# Reading a sheet-resistance curve from 20 wafers

## The data

A model process anneals doped silicon wafers at set temperatures $T$ between 1040 °C and 1060 °C, a window 20 °C wide. Twenty wafers were spread over three temperatures. Their sheet resistances, made for this exercise and rounded to 0.1 Ω/sq, are:

| Set temperature (°C) | Wafers | Sheet resistance (Ω/sq) |
|---|---|---|
| 1040 | 5 | 211.8, 213.4, 212.1, 210.9, 212.6 |
| 1050 | 10 | 204.1, 202.8, 205.0, 203.6, 204.7, 202.5, 203.9, 205.3, 203.2, 204.4 |
| 1060 | 5 | 199.4, 201.0, 200.2, 198.7, 200.6 |

Let $T_c$ be the middle temperature and $H$ = 10 °C the half-width of the window. The coded temperature is

$$x=\frac{T-T_c}{H},\qquad -1\le x\le 1 .$$

The model for wafer $j$ at level $x_i$ is

$$y_{ij}=\beta_0+\beta_1x_i+\beta_2x_i^2+e_{ij}.$$

The errors $e_{ij}$ are independent, with mean zero and the same variance $\sigma^2$ at every temperature. The set temperatures are taken as correct until the last section. The task is to infer $\beta_0,\beta_1,\beta_2$ and $\sigma$, to find how errors in the readings reach the predicted curve, and to decide whether another allocation of 20 wafers would predict better on average over the window.

## Step 1: from 20 readings to three means

**Predict.** A quadratic has three coefficients, and there are three temperatures. How close can the least-squares curve come to the three level means?

Write $q(x)$ for a trial quadratic, $n_i$ for the number of wafers at level $i$ and $\bar y_i$ for their mean. Deviations from a level mean sum to zero, so the cross term vanishes in

$$\sum_{i,j}\left[y_{ij}-q(x_i)\right]^2=\sum_{i,j}(y_{ij}-\bar y_i)^2+\sum_i n_i\left[\bar y_i-q(x_i)\right]^2 .$$

The first sum doesn't depend on $q$. The second becomes zero when $q$ passes through all three means, and one quadratic does so. The least-squares curve is therefore

$$\hat y(x)=\ell_-(x)\,\bar y_-+\ell_0(x)\,\bar y_0+\ell_+(x)\,\bar y_+,$$

$$\ell_-=\frac{x(x-1)}2,\qquad \ell_0=1-x^2,\qquad \ell_+=\frac{x(x+1)}2 .$$

Each $\ell_i$ equals 1 at its own level and 0 at the other two. Collecting powers of $x$ gives

$$b_0=\bar y_0,\qquad b_1=\frac{\bar y_+-\bar y_-}2,\qquad b_2=\frac{\bar y_-+\bar y_+}2-\bar y_0 ,$$

where $b_k$ denotes the estimate of $\beta_k$.

The means, from low to high temperature, are 212.16, 203.95 and 199.98 Ω/sq. They yield

- $b_0$ = 203.95 Ω/sq,
- $b_1$ = -6.09 Ω/sq,
- $b_2$ = 2.12 Ω/sq.

The fitted slope with respect to $x$ is $b_1+2b_2x$. It is negative at both ends of the window and linear in between, so the fitted resistance falls throughout the window.

## Step 2: the scatter gives σ

**Predict.** The curve passes through every mean. Which part of the data is left to determine $\sigma$, and by what number should its sum of squares be divided?

What remains is the scatter within the levels. At level $i$,

$$\sum_j(y_{ij}-\bar y_i)^2=\sum_j e_{ij}^2-n_i\bar e_i^{\,2}.$$

The expected value of the right side is $n_i\sigma^2-\sigma^2=(n_i-1)\sigma^2$. Adding the levels gives $4+9+4=17$ times $\sigma^2$. Hence

$$s^2=\frac1{17}\sum_{i,j}(y_{ij}-\bar y_i)^2$$

has expected value $\sigma^2$. The sum of squares is 14.72 (Ω/sq)², and the estimate of $\sigma$ is $s$ = 0.93 Ω/sq.

If the errors are also normally distributed, $17s^2/\sigma^2$ follows a chi-squared distribution with 17 degrees of freedom, whose variance is 34. The relative standard deviation of $s^2$ is then $\sqrt{2/17}$, or 34 percent. The standard errors below use $s$ in place of $\sigma$.

## Step 3: carry the errors to the coefficients

**Predict.** The center has ten wafers and each edge has five. Which coefficient will have the largest standard error?

The three means are independent, with variances $\sigma^2/5$, $\sigma^2/10$ and $\sigma^2/5$. Squaring the factors that multiply them gives

$$\operatorname{Var}(b_0)=\frac{\sigma^2}{10},$$

$$\operatorname{Var}(b_1)=\frac14\left(\frac{\sigma^2}5+\frac{\sigma^2}5\right)=\frac{\sigma^2}{10},$$

$$\operatorname{Var}(b_2)=\frac14\left(\frac{\sigma^2}5+\frac{\sigma^2}5\right)+\frac{\sigma^2}{10}=\frac{\sigma^2}5 .$$

The curvature coefficient has the largest error. The center mean enters $b_0$ with factor $+1$ and $b_2$ with factor $-1$, so $\operatorname{Cov}(b_0,b_2)=-\sigma^2/10$. The covariances of $b_1$ with the other two vanish by the symmetry of the plan.

| Parameter | Estimate (Ω/sq) | Standard error (Ω/sq) |
|---|---|---|
| $\beta_0$ | 203.95 | 0.29 |
| $\beta_1$ | -6.09 | 0.29 |
| $\beta_2$ | 2.12 | 0.42 |

In terms of temperature, the slope at the center is $b_1/H$ = −0.609 Ω/sq per °C, with standard error 0.029 Ω/sq per °C. The estimate $b_2$ is 5.1 times its own standard error.

## Step 4: carry the errors to the curve

**Predict.** Is the predicted curve most precise at the center, where half the wafers are?

For a total of $N$ wafers, let $w_i=n_i/N$ be the fraction at level $i$. Define the normalized prediction variance

$$d(x)=\frac{N\operatorname{Var}[\hat y(x)]}{\sigma^2}.$$

Since $\hat y$ is a sum of independent means with factors $\ell_i(x)$,

$$d(x)=\frac{\ell_-^2(x)}{w_-}+\frac{\ell_0^2(x)}{w_0}+\frac{\ell_+^2(x)}{w_+}.$$

For the fractions $1/4,1/2,1/4$ this becomes

$$d(x)=2-2x^2+4x^4=\frac74+4\left(x^2-\frac14\right)^2 .$$

The center has $d=2$ and the edges have $d=4$. The smallest value, $7/4$, lies at $x=\pm1/2$, between the levels. There the curve draws on more than one mean, and their independent errors partly cancel.

At 1055 °C, where $x=1/2$, the prediction is 201.44 Ω/sq with standard error 0.28 Ω/sq. This is the error of the expected resistance. The reading of one new wafer adds its own independent error, so the difference between that reading and the prediction has variance $\sigma^2[1+d(x)/N]$. Its standard deviation at this temperature is estimated as 0.97 Ω/sq.

## Step 5: choose the weights

**Predict.** Suppose every temperature in the window matters equally. Should the three levels receive equal numbers of wafers?

Average $d(x)$ uniformly over the window:

$$V=\frac12\int_{-1}^{1}d(x)\,dx .$$

A design that minimizes $V$ is called I-optimal. The required averages are

$$\frac12\int_{-1}^{1}(1-x^2)^2dx=1-\frac23+\frac15=\frac8{15},$$

$$\frac12\int_{-1}^{1}\frac{x^2(x\pm1)^2}{4}dx=\frac14\left(\frac15+\frac13\right)=\frac2{15}.$$

The term odd in $x$ has dropped out of the second integral. Thus

$$V=\frac{2}{15w_-}+\frac{8}{15w_0}+\frac{2}{15w_+}.$$

An error in the center mean spreads over the window with four times the average squared effect of an equal error in an edge mean.

**Predict.** Does a factor of four in these coefficients call for four times as many wafers?

Write $V=\sum_i a_i/w_i$. Because the weights sum to 1, the Cauchy–Schwarz inequality gives

$$V=\left(\sum_i\frac{a_i}{w_i}\right)\left(\sum_i w_i\right)\ge\left(\sum_i\sqrt{a_i}\right)^2 ,$$

with equality when $w_i$ is proportional to $\sqrt{a_i}$. The square roots stand in the ratio $1:2:1$, so

$$w_-=\frac14,\qquad w_0=\frac12,\qquad w_+=\frac14,\qquad V=\left(4\sqrt{\frac2{15}}\right)^2=\frac{32}{15}.$$

Twenty wafers realize these weights as 5, 10 and 5, which is the plan behind the data. The root-mean-square standard error of the curve over the window is $s\sqrt{V/N}$ = 0.304 Ω/sq.

## Step 6: could other temperatures do better?

The minimization so far compared weights at three fixed levels. Now allow any distribution $\xi$ of wafers over $[-1,1]$ from which all three coefficients can be estimated. With $f(x)=(1,x,x^2)^{\mathsf T}$, define

$$M=\int f f^{\mathsf T}\,d\xi,\qquad A=\frac12\int_{-1}^{1}ff^{\mathsf T}dx .$$

Then $d(x)=f^{\mathsf T}M^{-1}f$ and $V=\operatorname{tr}(AM^{-1})$. Let $M_*$ and $V_*=32/15$ belong to the weights $1/4,1/2,1/4$:

$$M_*=\begin{pmatrix}1&0&\frac12\\0&\frac12&0\\\frac12&0&\frac12\end{pmatrix},\qquad
M_*^{-1}=\begin{pmatrix}2&0&-2\\0&2&0\\-2&0&4\end{pmatrix}.$$

Set $D=M^{-1}-M_*^{-1}$. Both $A$ and $DMD$ are positive semidefinite, so $\operatorname{tr}(ADMD)\ge0$. Expanding the product gives

$$V\ge 2V_*-\int\varphi(x)\,d\xi,\qquad \varphi(x)=f^{\mathsf T}M_*^{-1}AM_*^{-1}f .$$

**Predict.** What bound on $\varphi$ would finish the proof?

If $\varphi\le V_*$ throughout the window, then $V\ge V_*$. Multiplying out the matrices gives

$$\varphi(x)=\frac{32}{15}-\frac{28}{15}x^2(1-x^2),$$

which satisfies the bound. No distribution of temperatures in the window has a smaller $V$. Equality requires all wafers to sit where $\varphi=V_*$, namely at $-1,0,1$, and Step 5 then fixes their weights. The I-optimal design is therefore unique.

## Step 7: compare with equal weights

A D-optimal design maximizes $\det M$. For weights of $1/3$ at each of the three levels,

$$d(x)=3\left(\ell_-^2+\ell_0^2+\ell_+^2\right)=3-\frac92x^2(1-x^2)\le3 .$$

The Kiefer–Wolfowitz theorem states that, on a closed bounded region, a design with invertible $M$ is D-optimal if and only if the maximum of $d$ equals the number of coefficients. That number is 3 here, so equal weights are D-optimal.

**Predict.** Which design predicts better at the edges, and which one better on average?

| Quantity | Weights 1/4, 1/2, 1/4 | Weights 1/3, 1/3, 1/3 |
|---|---|---|
| $d$ at the center | 2 | 3 |
| $d$ at each edge | 4 | 3 |
| Average $V$ | 32/15 | 12/5 |

Equal weights win at the edges and lose on average. The ratio of the averages is

$$\frac{12/5}{32/15}=\frac98 .$$

To match the average variance of the 20-wafer plan, equal weights need at least $20\times9/8$ = 22.5 wafers. The next multiple of three is 24.

Twenty wafers can't be divided into three equal groups. The split 7, 6, 7 has $V$ = 2.54, from the formula of Step 5 with these fractions.

The curves of the two designs cross at $|x|$ = 0.66: between the crossings the weights 1/4, 1/2, 1/4 predict better, and outside them equal weights do. Plotted is the normalized prediction variance $d(x)$ over the window, with the levels fixed at $-1$, 0 and 1 for both designs.

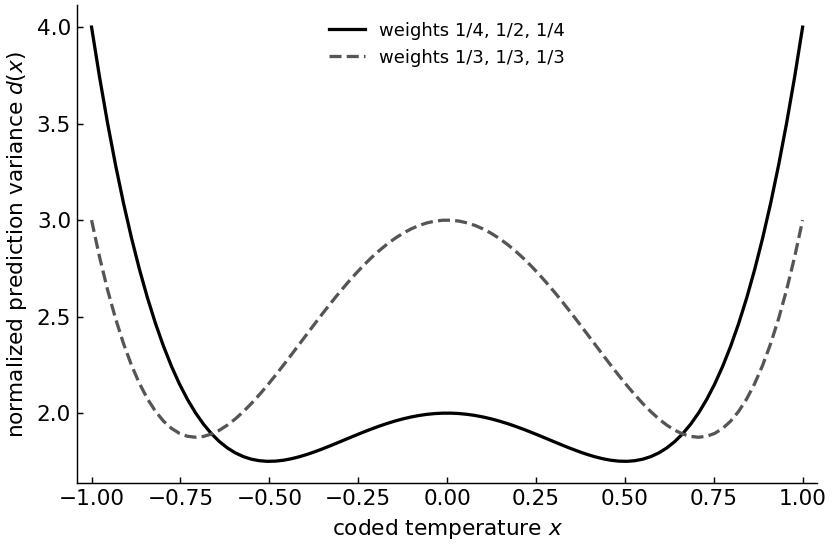

## Step 8: average the curve, then find its error

**Predict.** The average prediction variance is $32\sigma^2/(15N)$. Is this also the variance of the window-averaged resistance?

The window average of the fitted curve is

$$\frac12\int_{-1}^{1}\hat y\,dx=b_0+\frac{b_2}3=\frac{\bar y_-+4\bar y_0+\bar y_+}6 .$$

Its variance for the present plan is

$$\frac{\sigma^2}{N}\left(\frac{4}{36}+\frac{2\cdot16}{36}+\frac4{36}\right)=\frac{10}{9}\frac{\sigma^2}N .$$

The two quantities differ: errors of opposite sign at different temperatures cancel in the average of the curve, but not in the average of its variance. The data give a window average of 204.66 Ω/sq with standard error 0.22 Ω/sq.

## Step 9: rounding and common offsets

**Rounding.** Each reading can be off by at most $r$ = 0.050 Ω/sq through rounding, so each mean can be off by at most $r$. The resulting shift of the curve obeys

$$|\Delta\hat y(x)|\le r\left(|\ell_-|+|\ell_0|+|\ell_+|\right)=r\left(1+|x|-x^2\right)\le\frac54r .$$

This bound is 0.062 Ω/sq, which is smaller than the root-mean-square standard error found in Step 5.

**A common meter offset.** If every reading is too high by $\delta$, all three means rise by $\delta$. Then $b_0$ rises by $\delta$, while $b_1$, $b_2$ and $s$ keep their values.

**A common temperature offset.** Suppose the true temperature exceeds the set temperature by an assumed 1 °C on every wafer. Let $\varepsilon$ be this offset divided by $H$.

**Predict.** Which of the three coefficients remains unchanged?

Let $\beta_k$ now describe the resistance as a function of true coded temperature. A wafer set to $x$ responds at $x+\varepsilon$:

$$\beta_0+\beta_1(x+\varepsilon)+\beta_2(x+\varepsilon)^2
=(\beta_0+\beta_1\varepsilon+\beta_2\varepsilon^2)+(\beta_1+2\beta_2\varepsilon)x+\beta_2x^2 .$$

The curvature remains unchanged. Matching the right side to the fitted coefficients and solving for the corrected estimates gives

$$\hat\beta_2=b_2,\qquad \hat\beta_1=b_1-2b_2\varepsilon,\qquad \hat\beta_0=b_0-b_1\varepsilon+b_2\varepsilon^2 .$$

For the assumed offset, $\hat\beta_0$ becomes 204.58 Ω/sq and $\hat\beta_1$ becomes -6.51 Ω/sq. Both shifts exceed the standard errors from Step 3. The correction formulas contain no wafer count, so adding wafers with the same offset reduces the random error but leaves this bias in place.